Dear colleague,

The Keating model ties the three elastic constants of a diamond crystal together through

$$2C_{44}(C_{11}+C_{12})=(C_{11}-C_{12})(C_{11}+3C_{12}).$$

This relation rests on an assumption about the energy: the length of a bond and its scalar product with a neighbouring bond contribute separately, with no cross term. Below I add the cross term, find the first correction to the relation, and use the elastic constants of silicon to size it.

**The energy**

Let $a$ be the cubic lattice constant and $d=a/4$. The four unstrained bonds at an atom of the first sublattice are $d\,\mathbf n_i$, with

$$\mathbf n_i=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

For the deformed bonds $\mathbf r_i$, define

$$p_i=\mathbf r_i^2-3d^2,\qquad q_{ij}=\mathbf r_i\cdot\mathbf r_j+d^2 .$$

Both vanish in the unstrained crystal and do not change under rotation. I take the energy

$$E=\frac{1}{8d^2}\Big[\alpha\sum_{\text{bonds}}p_i^2+\beta\sum_{\text{angles}}q_{ij}^2+\sigma\sum_{\text{angles}}(p_i+p_j)\,q_{ij}\Big].$$

Keating's assumption is $\sigma=0$. I keep every other coupling at zero, so $\sigma$ stands for this one cross term. Each term is a product of two quantities that vanish without strain, so the reference crystal remains free of stress.

**Where the assumption enters**

Apply a small homogeneous strain $e_{kl}$ and let the second sublattice shift by $\mathbf u=d\,\mathbf v$ relative to the first. Then $\mathbf r_i=d\,(\mathbf n_i+e\,\mathbf n_i+\mathbf v)$. The bonds at an atom of the second sublattice are $-\mathbf r_i$, which gives the same $p_i$ and $q_{ij}$. Write $\theta=e_{xx}+e_{yy}+e_{zz}$ and use the engineering shears $\gamma_x=2e_{yz}$, $\gamma_y=2e_{zx}$, $\gamma_z=2e_{xy}$. To first order in strain and shift,

$$p_i=2d^2\,[\theta+\mathbf n_i\cdot(\mathbf v+\boldsymbol\gamma)],\qquad q_{ij}=2d^2\,[2e_{kk}-\theta+s\,(v_k-\gamma_k)].$$

Here $k$ is the one axis along which $\mathbf n_i$ and $\mathbf n_j$ have the same component, $s=\pm1$ is that component, and $k$ is not summed over.

A primitive cell has volume $16d^3$, 4 bonds and 12 angles. With $P_k=v_k+\gamma_k$ and $Q_k=v_k-\gamma_k$, the energy per volume is, to second order,

$$w=\frac{1}{2a}\Big\{(\alpha-2\sigma)\theta^2+\beta\Big(4\sum_k e_{kk}^2-\theta^2\Big)+\sum_k\big[\alpha P_k^2+\beta Q_k^2+2\sigma P_kQ_k\big]\Big\}.$$

The cross term thus acts in two places. It changes the stiffness against dilation, and it couples $P_k$ to $Q_k$ under shear. It leaves the volume-conserving tetragonal strain alone, since there $\theta$, $\boldsymbol\gamma$ and $\mathbf v$ all vanish.

**The corrected constants**

The second derivatives of $w$ with respect to the normal strains give

$$C_{11}=\frac{\alpha+3\beta-2\sigma}{a},\qquad C_{12}=\frac{\alpha-\beta-2\sigma}{a}.$$

Under shear the sublattices shift until $\partial w/\partial v_k=0$:

$$v_k=-\zeta\gamma_k,\qquad \zeta=\frac{\alpha-\beta}{\alpha+\beta+2\sigma}.$$

Putting this shift back into $w$ yields

$$C_{44}=\frac{4(\alpha\beta-\sigma^2)}{a(\alpha+\beta+2\sigma)} .$$

At $\sigma=0$ these are Keating's expressions, and the internal strain parameter becomes $\zeta_0=(\alpha-\beta)/(\alpha+\beta)=2C_{12}/(C_{11}+C_{12})$.

**The first correction**

Measure the departure from the relation by the ratio

$$\mathcal R=\frac{2C_{44}(C_{11}+C_{12})}{(C_{11}-C_{12})(C_{11}+3C_{12})}.$$

The lattice constant cancels, and the corrected constants give

$$\mathcal R=\frac{(\alpha\beta-\sigma^2)(\alpha+\beta-2\sigma)}{\beta(\alpha-2\sigma)(\alpha+\beta+2\sigma)} .$$

To first order in $\sigma$,

$$\mathcal R-1=\frac{2\sigma}{\alpha}-\frac{4\sigma}{\alpha+\beta}=-2\zeta_0\,\frac{\sigma}{\alpha}.$$

This is the correction I was after. For $\alpha>\beta$, a negative $\sigma$ raises $\mathcal R$ above 1.

The second equality for $\zeta_0$ also acquires a correction:

$$\zeta-\frac{2C_{12}}{C_{11}+C_{12}}=\frac{2\sigma(1-2\zeta_0)}{\alpha+\beta}+O(\sigma^2).$$

**Its size for silicon**

The compiled values (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $\mathcal R$ = 1.0042, so the two sides of the relation differ by 0.42 percent.

For the force constants I assume $\alpha$ = 48.5 N/m and $\beta$ = 13.8 N/m, hence $\zeta_0$ = 0.557. If the whole departure is assigned to the cross term, the first-order formula gives

$$\sigma=-\frac{\alpha(\mathcal R-1)}{2\zeta_0},$$

which is −0.185 N/m. Its magnitude is 1.3 percent of $\beta$. This is a parameter of the extended model, inferred under the assumptions above.

The full ratio $\mathcal R$ bends below its first-order line on both sides of $\sigma=0$, where the two touch. Both are plotted against $\sigma$ at fixed $\alpha$ = 48.5 N/m and $\beta$ = 13.8 N/m. At the value inferred for silicon, marked by the vertical line, they nearly coincide.

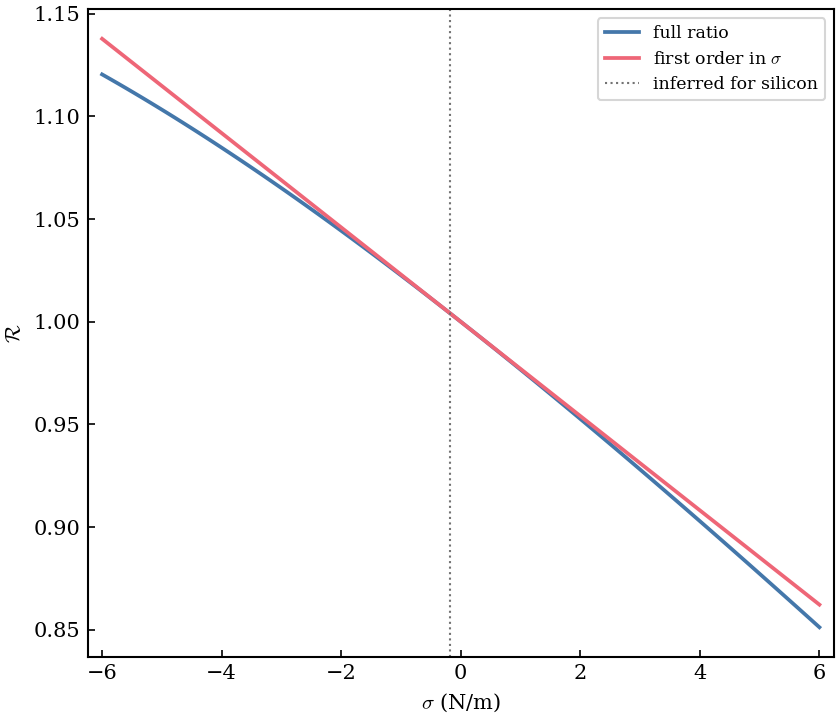

At fixed $\alpha$, $\beta$ and $a$, switching on this $\sigma$ changes the constants as follows, to first order:

| Constant | Relative change | Value in percent |
|---|---|---|
| $C_{11}$ | $-2\sigma/(\alpha+3\beta)$ | 0.41 |
| $C_{12}$ | $-2\sigma/(\alpha-\beta)$ | 1.1 |
| $C_{44}$ | $-2\sigma/(\alpha+\beta)$ | 0.59 |

Of the three, $C_{12}$ has the largest relative change. The correction to the equality for $\zeta$ is 6.8 × 10⁻⁴.

**A check without the assumed force constants**

The three measured constants determine $\sigma/\beta$ without any expansion. Define

$$A=\frac{C_{11}+3C_{12}}{C_{11}-C_{12}}=\frac{\alpha-2\sigma}{\beta},\qquad \kappa=\frac{C_{44}}{C_{11}-C_{12}},\qquad x=\frac{\sigma}{\beta}.$$

The expression for $C_{44}$ becomes

$$\kappa=\frac{A+2x-x^2}{A+1+4x}.$$

For $\kappa>1/2$, which the compiled values satisfy, the root that goes to zero as $\mathcal R\to1$ is

$$x=1-2\kappa+\sqrt{(1-2\kappa)^2+A-\kappa(A+1)} .$$

It gives $\sigma/\alpha=x/(A+2x)$ = −0.00384, against −0.00381 from the first-order formula with the assumed force constants.

**What this asks of your measurement**

At fixed $C_{11}$ and $C_{12}$, $\mathcal R$ is proportional to $C_{44}$. The relation would therefore hold for $C_{44}$ = 79.17 GPa, which is 0.34 GPa below the compiled value. If the true $C_{44}$ were lower than the compiled one by this amount, with the other two constants unchanged, the inferred $\sigma$ would vanish; a still lower value would reverse its sign. To establish the sign of $\sigma$ from these data, the combined relative uncertainty of $\mathcal R$ must be smaller than 0.42 percent.